# One-site periodicity and the Diophantine gap labels

## Model and conventions

Noninteracting spinless fermions at zero temperature occupy an infinite square lattice with sites $(m,l)$ and site density $n_0$. The nearest-neighbour hopping energy $J$ is the unit of energy:

$$H_0=-(U+V+\text{h.c.}),\qquad U|m,l\rangle=|m+1,l\rangle,\qquad V|m,l\rangle=e^{2\pi i\phi m}|m,l+1\rangle .$$

Here $\phi=\Phi/\Phi_0$ is the flux per plaquette. For charge $Q$ in a field $B\hat z$, $QB=h\phi n_0$, taken positive. For neutral atoms in an optical lattice the hopping phase defines the product $QB$. The filling is $\nu=n/n_0$.

Two theorems are used.

- The spectrum is continuous in $\phi$, so a gap persists over an interval of flux.
- While the chemical potential $\mu$ stays in a gap, the Chern number $t$ of the filled states is a constant integer, and the Středa and TKNN formulas hold:

$$\frac{d\nu}{d\phi}=t,\qquad \mathbf j=\frac th\,\mathbf F\times\hat z. \tag{1}$$

Here $\mathbf j$ is the particle current driven by a weak uniform force $\mathbf F$. For $|Q|=e$ this means $\sigma_{xy}=te^2/h$.

**Assumption examined:** all sites are equivalent, so the Hamiltonian commutes with magnetic translations by one site.

## Where the assumption enters

The magnetic translations are

$$T_x|m,l\rangle=e^{2\pi i\phi l}|m+1,l\rangle,\qquad T_y|m,l\rangle=|m,l+1\rangle,\qquad T_xT_y=e^{2\pi i\phi}\,T_yT_x .$$

At $\phi=p/q$ in lowest terms, $T_x^q$, $T_y$ and $H_0$ commute. The magnetic cell has $q$ sites, so each of the $q$ subbands holds $1/q$ states per site. With $r$ subbands filled, $\nu=r/q$. **This count is where the assumption enters.**

Integrate (1) along a gap:

$$\nu=s+t\phi ,$$

with $s$ constant. At each fraction $p/q$ in the flux interval, $qs=r-pt$ is an integer. The interval contains fractions with two different prime denominators, so $s$ itself is an integer:

$$r=qs+pt,\qquad s,t\in\mathbb Z. \tag{2}$$

Subtract (2) for the two gaps around an isolated subband. Its Chern number $\sigma=t_r-t_{r-1}$ and $s_b=s_r-s_{r-1}$ obey $p\sigma+qs_b=1$.

Since $T_x$ and $T_y$ carry any site into any other, each single site has the occupation $s+t\phi$.

To interpret $s$, slide the lattice slowly at velocity $\mathbf u$ through the fixed field. In the lattice frame the force $QB\,\mathbf u\times\hat z$ drives the current $-t\phi n_0\mathbf u$, by (1). The laboratory current is $(\nu-t\phi)n_0\mathbf u=sn_0\mathbf u$. The lattice carries $s$ particles per site.

At $\phi=1/4$, (2) requires $t\equiv r \pmod 4$. The band Chern numbers $1,-2,1$ give $(s,t)=(0,1)$ for $r=1$ and $(1,-1)$ for $r=3$. The value $-2$ belongs to the two middle subbands together, which touch (shown below). This pair obeys $p\sigma+qs_b=2$ with $s_b=1$.

## Dropping the assumption

Add a model superlattice of strength $\Delta\ge0$:

$$H=H_0+\Delta\,w_{ml},\qquad w_{ml}=(-1)^m+(-1)^l .$$

Each $2\times2$ cell has one deep site at $-2\Delta$, two sites at $0$ and one shallow site at $2\Delta$. The symmetries $T_x^2$ and $T_y^2$ survive; $T_x$ and $T_y$ do not.

Repeat the count with $4\nu$ particles and flux $4\phi$ per cell. It gives $4\nu=\text{integer}+4t\phi$. The line $\nu=s+t\phi$ remains, but $s$ is now a multiple of $1/4$. At $\phi=1/4$, the relation $r=4s+t$ no longer restricts $t$.

For the spectrum at $\phi=1/4$, fix $T_x^2=e^{2ik_x}$ and $T_y^2=e^{2ik_y}$, with $0\le k_x,k_y<\pi$. Define $X=e^{-ik_x}U$ and $Z=e^{-ik_y}V$. Then

$$X^2=(-1)^l,\qquad Z^2=(-1)^m,\qquad ZX=iXZ .$$

These relations are represented by $Z=\mathrm{diag}(1,i,-1,-i)$ and the cyclic shift $X$ of four basis states. The Bloch matrix is

$$H_{\mathbf k}=-(e^{ik_x}X+e^{ik_y}Z+\text{h.c.})+\Delta(X^2+Z^2).$$

With $c_x=\cos2k_x$ and $c_y=\cos2k_y$, its determinant $D=\det(E-H_{\mathbf k})$ is

$$D=E^4-(8-4\Delta^2)E^2+8-4(c_x+\Delta E)^2-4(c_y+\Delta E)^2. \tag{3}$$

At $\mathbf k=0$ it factorises:

$$D=E\,(E+2\Delta)\,(E^2-2\Delta E-8). \tag{4}$$

For $\Delta=0$, the double root $E=0$ of (4) is the touching of the middle subbands. The roots of (3) are then $\pm\sqrt{4\pm2\rho}$, with $\rho=\sqrt{2+c_x^2+c_y^2}$. So $\mu=-2$ lies in the first gap. Keep this $\mu$ from here on.

## First order: the site occupations

Put $C=c_x+c_y$ and solve $D=0$ order by order for the lowest root:

$$E_1=-\sqrt{4+2\rho}+\frac{C}{\rho}\,\Delta-\frac{4+2\rho-C^2(\rho+4)/\rho^2}{2\rho\sqrt{4+2\rho}}\,\Delta^2+O(\Delta^3).$$

The energy per cell is the zone average $\langle E_1\rangle$. Terms odd in $c_x$ or $c_y$ average to zero. The linear term therefore drops out, and $C^2$ may be replaced by $\rho^2-2$. The energy changes by $-\kappa\Delta^2$, where

$$\kappa=\left\langle\frac{\rho^3+2\rho+8}{2\rho^3\sqrt{4+2\rho}}\right\rangle .$$

Numerical integration gives $\kappa$ = 0.609.

The density response of $H_0$ is invariant under one-site shifts and quarter turns. The first-order change of occupation thus has the form $-\chi\Delta\,w_{ml}$. The Hellmann–Feynman theorem gives

$$\frac{d\langle E_1\rangle}{d\Delta}=\sum_{\text{cell}}w_{ml}\,\nu_{ml}.$$

Over a cell $\sum w=0$ and $\sum w^2=8$, so $2\kappa=8\chi$ and

$$\boxed{\;\nu_{ml}=\frac14-\frac{\kappa\Delta}{4}\,w_{ml}+O(\Delta^2)\;} \tag{5}$$

This is the first correction. Deep and shallow sites depart from $s+t\phi=1/4$ by the fractions $\pm2\kappa\Delta$. The departure sums to zero over a cell.

## Second order: the gap

An energy in the first gap has $D<0$ for all $\mathbf k$. At fixed $E$, (3) is largest at $c_x=c_y=-\Delta E$, provided $|\Delta E|\le1$. The gap edges $E_a<E_b<0$ then solve

$$E^4-(8-4\Delta^2)E^2+8=0 .$$

The proviso holds for $\Delta^2\le1/6$, the value at which $E_a^2=6$. From $E_a^2+E_b^2=8-4\Delta^2$ and $E_aE_b=\sqrt8$, the width $G=E_b-E_a$ is

$$G=\sqrt{G_0^2-4\Delta^2}=G_0-\frac{2\Delta^2}{G_0}+O(\Delta^4),\qquad G_0^2=8-4\sqrt2. \tag{6}$$

## The labels: no change, then a jump

**Case $\Delta<1$.** Set $E=-2$ in (3) and maximise over $|c_x|,|c_y|\le1$:

$$\max_{\mathbf k}D=\begin{cases}16\Delta^2-8, & \Delta\le1/2,\\ -16(1-\Delta)^2, & \Delta\ge1/2.\end{cases}$$

This is negative, so $\mu$ stays in the gap. Hence $t=1$ and $s=\nu-t\phi=0$. The labels have no correction at any order in $\Delta$.

**Case $\Delta=1$.** The roots $-2\Delta$ and $\Delta-\sqrt{\Delta^2+8}$ of (4) meet at $E=-2$. The gap closes.

**Case $\Delta>1$.** Apply the min–max principle to two subspaces, at arbitrary flux.

1. No bond joins two deep sites. At least a quarter of all states therefore lie at or below $-2\Delta$, which is below $\mu$.
2. Among the remaining sites, each shallow site has four neighbours and each zero-energy site has two. The hopping between them has norm at most $\sqrt{4\cdot2}$. At least three quarters of all states therefore lie at or above $\Delta-\sqrt{\Delta^2+8}$, which is above $\mu$.

So $\nu=1/4$ at every flux, and

$$(s,t)=(1/4,\,0).$$

The gap is a horizontal line in the Wannier diagram of $\nu$ against $\phi$. The Hall response vanishes, and sliding the whole potential carries one particle per four-site cell. Equation (2) forbids this label, since $1=4s$ has no integer solution.

The first gap narrows as $\Delta$ grows, closes at $\Delta=1$ and reopens, with $\mu=-2$ inside it on both sides. The curves are its edges at $\phi=1/4$: they start as the roots $E_a$ and $E_b$ that give (6), and each follows a root of (4) once its $|\Delta E|$ exceeds $1$. The labels $(s,t)$ are $(0,1)$ to the left of the closing and $(1/4,0)$ to the right.

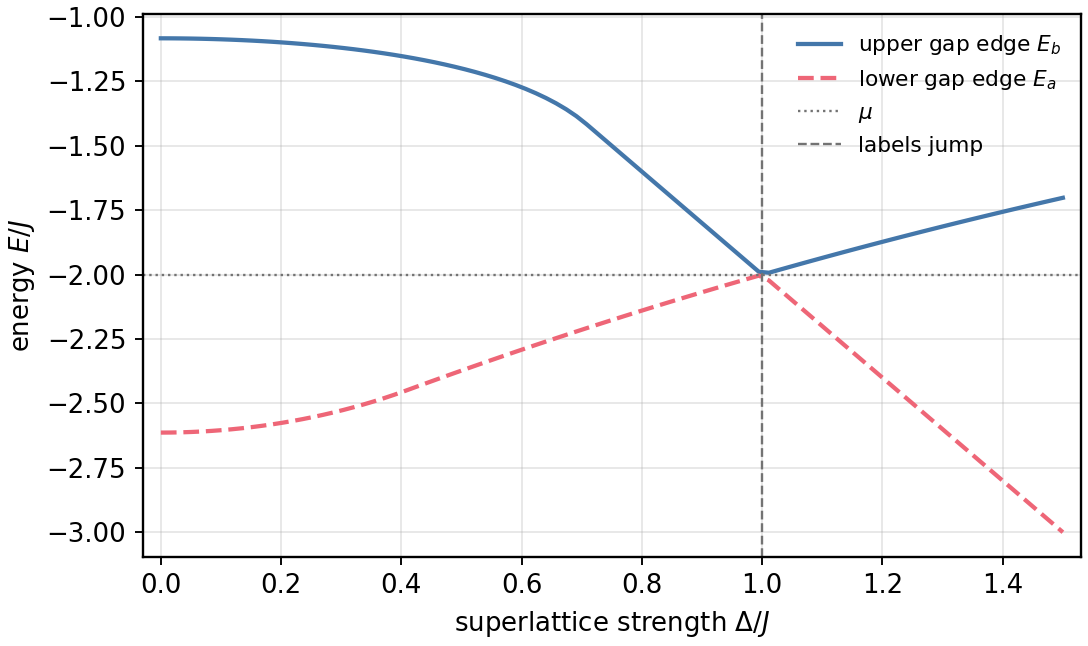

## Size at flux 1/4

Take an assumed model value $\Delta$ = 0.1 $J$. Equations (5) and (6) give:

| Quantity | Equivalent sites | With superlattice |
|---|---|---|
| Deep-site occupation, first order | 1/4 | 0.280 |
| Shallow-site occupation, first order | 1/4 | 0.220 |
| Mean occupation | 1/4 | 1/4 |
| First gap, in units of $J$ | 1.531 | 1.518 |
| Labels $(s,t)$ | $(0,1)$ | $(0,1)$ |

In this model the deep and shallow occupations shift by 12 % at first order, and the gap narrows by 0.86 %. The Hall response and the number of particles carried by sliding are unchanged. They jump at $\Delta=J$, which is 10 times the assumed value: there $t$ falls by $1$ and $s$ rises by $1/4$.